Question: Recovering the liquidus slope, partition coefficient and T0 line from laser-melted Si-Bi layers

I have three regrowth runs on laser-melted surface layers, one of pure Si and two of Si-Bi. The numbers are made up for this exercise and rounded as data would be. θ = Tm − T is the depression of the front temperature T below the melting point Tm of pure Si, V is the front speed, Cl is the mole fraction of Bi in the liquid at the front, and k = Cs/Cl, with Cs the mole fraction in the solid formed there.

Run p: pure Si, V = 4.0 m/s, θp = 42.1 K
Run 1: Cl = 0.020, V = 1.0 m/s, k1 = 0.100, θ1 = 22.9 K
Run 2: Cl = 0.020, V = 4.0 m/s, k2 = 0.500, θ2 = 74.5 K

The standard errors are 0.3 K on each θ, 0.003 on k1 and 0.010 on k2, all independent. Take V and Cl as error-free. The front is flat and there is no solute drag.

What are the kinetic coefficient μ, the equilibrium liquidus slope me, the equilibrium partition coefficient ke and the slope of the T0 line? And since run 2 still partitions, must its front have been above T0?

Answer

No, run 2 was below T0. The fit becomes linear once the model is written in the right variables.

1. The model

Let G_Si and G_Bi be the chemical potentials in the solid minus those in the liquid. Take a constant entropy of fusion ΔSf, a dilute alloy (Raoult's law for Si, Henry's law for Bi) and a constant ke. To first order in Cl and θ/Tm,

G_Si = −ΔSf θ + R Tm (Cl − Cs)
G_Bi = R Tm ln(k/ke)

The second vanishes at k = ke, as equilibrium requires. Forming one mole of solid changes the free energy by

ΔG = (1 − Cs) G_Si + Cs G_Bi
= −ΔSf θ + R Tm Cl [1 − k + k ln(k/ke)]

Without solute drag, all of −ΔG works against interface friction. With linear friction, −ΔG = ΔSf V/μ. Writing A = R Tm/ΔSf,

θ = V/μ + A Cl [1 − k + k ln(k/ke)]

At V = 0 and k = ke this gives θ = A(1 − ke)Cl, so me = −A(1 − ke). Hence

T = Tm + m(V) Cl − V/μ
m(V) = me [1 − k + k ln(k/ke)]/(1 − ke)

T0 is the temperature at which solid and liquid of equal composition have equal free energy. Setting k = 1 and ΔG = 0 gives its slope, me ln(1/ke)/(1 − ke) = −B, where B = A ln(1/ke).

2. The inversion

The pure run gives μ = Vp/θp = 0.0950 m/(s K). Subtract friction from the alloy runs and divide by Cl:

yi = (θi − Vi/μ)/Cl
y1 = 619 K, y2 = 1620 K

With g(k) = 1 − k + k ln k, the model reads

yi = A gi + B ki

These are two linear equations, with solution

Δ = g1 k2 − g2 k1
A = (k2 y1 − k1 y2)/Δ = 461 K
B = (g1 y2 − g2 y1)/Δ = 3100 K

Δ is positive for k1 < k2 ≤ 1, because g/k has derivative (k − 1)/k², which is negative below k = 1. Therefore

ke = exp(−B/A) = 0.00121
me = −A(1 − ke) = −461 K per unit mole fraction
T0 slope = −B = −3100 K per unit mole fraction

These values belong to the invented data and are not measured properties of Si-Bi.

3. How the errors carry through

Vary the data in yi = A gi + B ki. Since dg/dk = ln k, an error δki acts through A ln ki + B = A ln(ki/ke). The effective error of each equation is

ei = (δθi − ri δθp)/Cl − A ln(ki/ke) δki, with ri = Vi/Vp

Solving the varied equations gives

δA = (k2 e1 − k1 e2)/Δ
δB = (g1 e2 − g2 e1)/Δ
δ(ln ke) = (y2 e1 − y1 e2)/(A²Δ)
δme = −(1 − ke) δA + A ke δ(ln ke)

Each has the form c1 e1 + c2 e2. The error of θp enters both equations, so it must be combined before squaring. With u = σθ/Cl and hi = A ln(ki/ke) σki,

σ² = u² [c1² + c2² + (c1 r1 + c2 r2)²] + c1² h1² + c2² h2²

The resulting standard errors are:

μ: 6.8 × 10⁻⁴ m/(s K), from σμ = μ σθ/θp
me: 27 K per unit mole fraction
T0 slope: 73 K per unit mole fraction
ln ke: 0.48

One standard error in ln ke spans ke = 7.5 × 10⁻⁴ to 0.0020. The relative error is larger for ke than for the T0 slope. The largest single contribution to the error of ln ke comes from θ1, whose error is multiplied by the larger slope y2.

4. Was run 2 above T0?

For k = 1 the free-energy change is ΔG = ΔSf (B Cl − θ). Partitionless freezing therefore requires θ > B Cl, which here is 62.0 K, with standard error 1.5 K.

Run 1, at θ1 = 22.9 K, was above T0, so partitionless freezing was impossible there. Run 2, at θ2 = 74.5 K, was below T0. Both gaps exceed three times the sum of the standard errors of θ and B Cl.

Run 1 lies between the equilibrium liquidus and the T0 line, while run 2 lies below both. The plot shows temperature relative to Tm against the mole fraction of Bi, with the lines drawn from the fitted slopes me = −461 K and −B = −3100 K per unit mole fraction. The points are the front temperatures of the two alloy runs, both at Cl = 0.020.

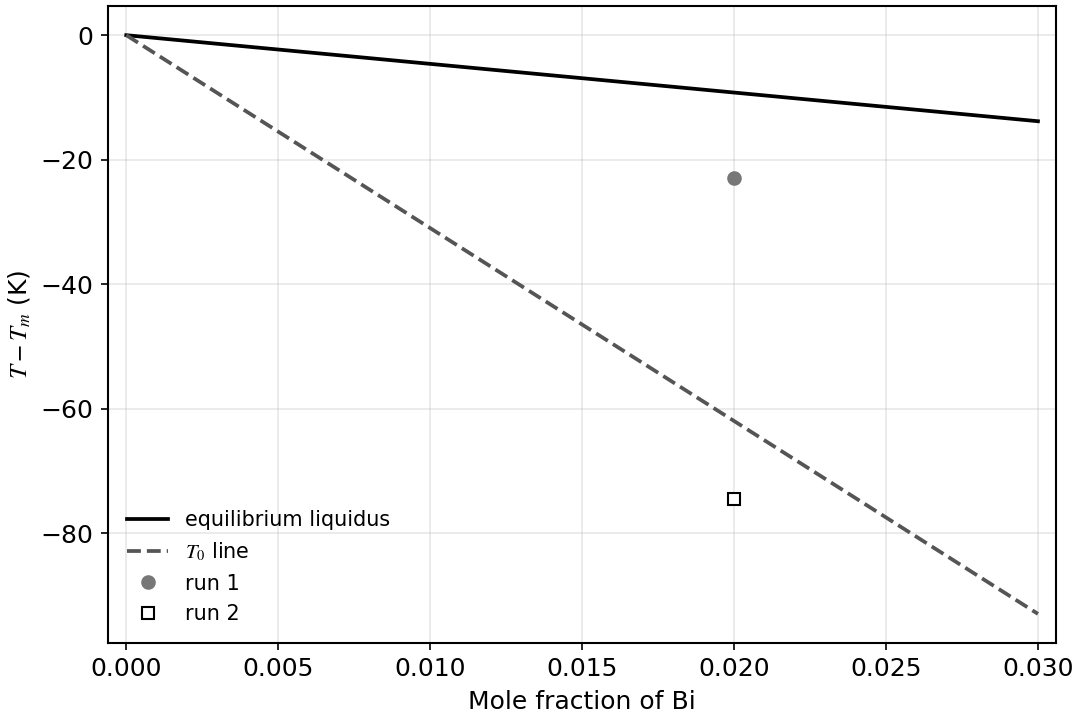

Yet run 2 has k2 = 0.500. Being below T0 is thus necessary for partitionless freezing in this model, but not sufficient: a negative ΔG at k = 1 permits that path without selecting it.